\section*{Gate-oxide conductance: scaling and limits}

I use admittances per unit area, time dependence $e^{j\omega t}$, and small signals. The model has zero leakage and series resistance, no minority-carrier response, and one trap time constant $\tau$. The oxide $C_{ox}$ is in series with
\begin{equation}
Y_p=G_p+j\omega C_p=j\omega\left(C_d+\frac{C_{it}}{1+j\omega\tau}\right),
\end{equation}
where $C_d$ is the depletion capacitance. The measured admittance is $Y_m=G_m+j\omega C_m$.

\subsection*{Extraction}
Subtracting the oxide impedance gives $1/Y_p=1/Y_m-1/(j\omega C_{ox})$, whose inverse has the real part
\begin{equation}
\frac{G_p}{\omega}=\frac{\omega C_{ox}^2G_m}{G_m^2+\omega^2(C_{ox}-C_m)^2}.
\end{equation}
At fixed $Y_m$ and $\omega$, I differentiate: $dY_p=-Y_p^2\,dC_{ox}/(j\omega C_{ox}^2)$. The real part is
\begin{equation}
\frac{dG_p}{G_p}=-2\,\frac{C_p}{C_{ox}}\,\frac{dC_{ox}}{C_{ox}}.
\end{equation}
The fractional error is amplified when $C_{ox}<2C_p$.

\subsection*{Dimensionless form}
Six quantities ($G_m,\omega,\tau,C_{ox},C_d,C_{it}$) with two independent dimensions leave four groups. With $A=C_{ox}+C_d$, I choose $G_m/(\omega C_{ox})$, $x=\omega\tau$, $u=C_{it}/A$ and $\kappa=C_{ox}/A$. The series circuit gives
\begin{equation}
\frac{Y_m}{j\omega C_{ox}}=1-\kappa\frac{1+jx}{1+u+jx},
\qquad
\frac{G_m}{\omega C_{ox}}=\frac{\kappa ux}{(1+u)^2+x^2}.
\end{equation}
Expanding the denominator,
\begin{equation}
\frac{G_m}{\omega C_{ox}}\simeq
\begin{cases}
\dfrac{\kappa ux}{(1+u)^2}\left[1-\dfrac{x^2}{(1+u)^2}\right], & x\ll1+u,\\[\bigskipamount]
\dfrac{\kappa u}{x}\left[1-\dfrac{(1+u)^2}{x^2}\right], & x\gg1+u.
\end{cases}
\end{equation}
The leading terms cross at $x=1+u$. The derivative vanishes there too, so the peak of $G_m/\omega$ is
\begin{equation}
P=\frac12\,\frac{C_{ox}^2C_{it}}{A(A+C_{it})}=\frac12\,\frac{C_{ox}^2}{A}\,\frac{u}{1+u}.
\end{equation}

\subsection*{Regimes of the peak}
I vary one capacitance at a time and expand each factor of $P$.
\begin{align}
C_{it}\ll A:&\quad P\simeq\frac12\,\frac{C_{ox}^2}{A}\,u(1-u),\\
C_{it}\gg A:&\quad P\simeq\frac12\,\frac{C_{ox}^2}{A}\left(1-\frac1u\right),\\
C_{ox}\to0:&\quad P\simeq\frac{C_{ox}^2C_{it}}{2C_d(C_d+C_{it})}\left[1-\frac{C_{ox}}{C_d}-\frac{C_{ox}}{C_d+C_{it}}\right],\\
C_{ox}\to\infty:&\quad P\simeq\frac{C_{it}}2\left[1-\frac{2C_d+C_{it}}{C_{ox}}\right],\\
C_d\to0:&\quad P\simeq\frac{C_{ox}C_{it}}{2(C_{ox}+C_{it})}\left[1-\frac{C_d}{C_{ox}}-\frac{C_d}{C_{ox}+C_{it}}\right],\\
C_d\to\infty:&\quad P\simeq\frac{C_{ox}^2C_{it}}{2C_d^2}\left[1-\frac{2C_{ox}+C_{it}}{C_d}\right].
\end{align}
Equating leading terms puts the crossovers at $C_{it}=A$, $C_{ox}=\sqrt{C_d(C_d+C_{it})}$ and $C_d=\sqrt{C_{ox}(C_{ox}+C_{it})}$.

Saturation of $P$ with increasing $C_{it}$, at fixed $C_{ox}$ and $C_d$, therefore requires $C_{it}\gg C_{ox}+C_d$. At fixed $C_{ox}$ and $C_d$,
\begin{equation}
\frac{dC_{it}}{C_{it}}=(1+u)\frac{dP}{P},
\end{equation}
so a peak saturated in $C_{it}$ determines $C_{it}$ poorly.

The oxide error behaves differently. At the measured peak,
\begin{equation}
C_p=C_d+\frac{Au}{1+(1+u)^2}.
\end{equation}
The trap term tends to $C_{it}/2$ for small $u$ and to $A/u$ for large $u$. Its maximum, $A(\sqrt2-1)/2$, lies at $u=\sqrt2$. At $\omega\tau=1$, by contrast, $C_p=C_d+C_{it}/2$ grows without bound.

\subsection*{Numbers: Si with 50 nm oxide}
I take the silicon permittivity 11.7 (compiled value, Ioffe Institute, 300 K). My assumed parameters are oxide permittivity 3.9, uniform doping 10¹⁶ cm$^{-3}$, band bending 0.3 V, $\tau=$ 10⁻⁵ s, and equivalent trap density $D=C_{it}/q^2=$ 10¹⁰ per eV and cm$^2$. In the depletion approximation $C_d=\sqrt{q\epsilon_sN/(2\psi)}$, while $C_{ox}=\epsilon_{ox}/t$.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
$C_{ox}$ & 69.1 nF/cm$^2$\\
$C_d$ & 52.6 nF/cm$^2$\\
$C_{it}$ & 1.60 nF/cm$^2$\\
$u$ & 0.0132\\
$P$ & 0.255 nF/cm$^2$\\
Limit of $P$ for $C_{it}\to\infty$ & 19.6 nF/cm$^2$\\
Peak frequency $(1+u)/(2\pi\tau)$ & 16.1 kHz\\
Crossover density $A/q^2$ & 7.59 × 10¹¹ per eV and cm$^2$\\
Crossover oxide thickness & 64.7 nm
\end{tabular}
\end{center}

The traps are on the weak side of their crossover, and the oxide is thinner than its crossover thickness. At the measured peak, overestimating $C_{ox}$ by 1 \% lowers the extracted $G_p$ by 1.55 \%, to first order.

At what trap density does the conductance peak stop measuring $C_{it}$? The plot shows $P$ against $D$ with its two leading terms, at fixed $C_{ox}=$ 69.1 nF/cm$^2$ and $C_d=$ 52.6 nF/cm$^2$. The peak follows the linear term well below the crossover $C_{it}=A$, reaches half its limit there, and flattens above it.

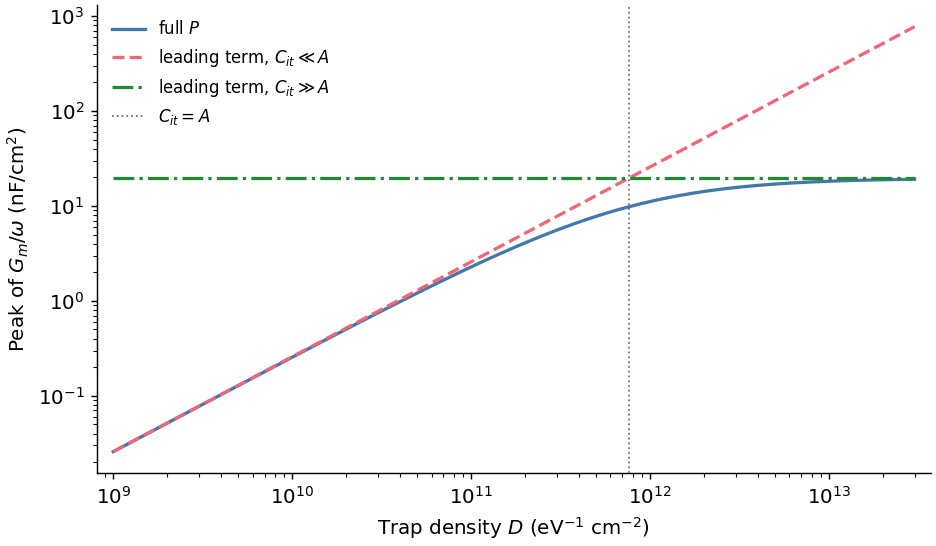

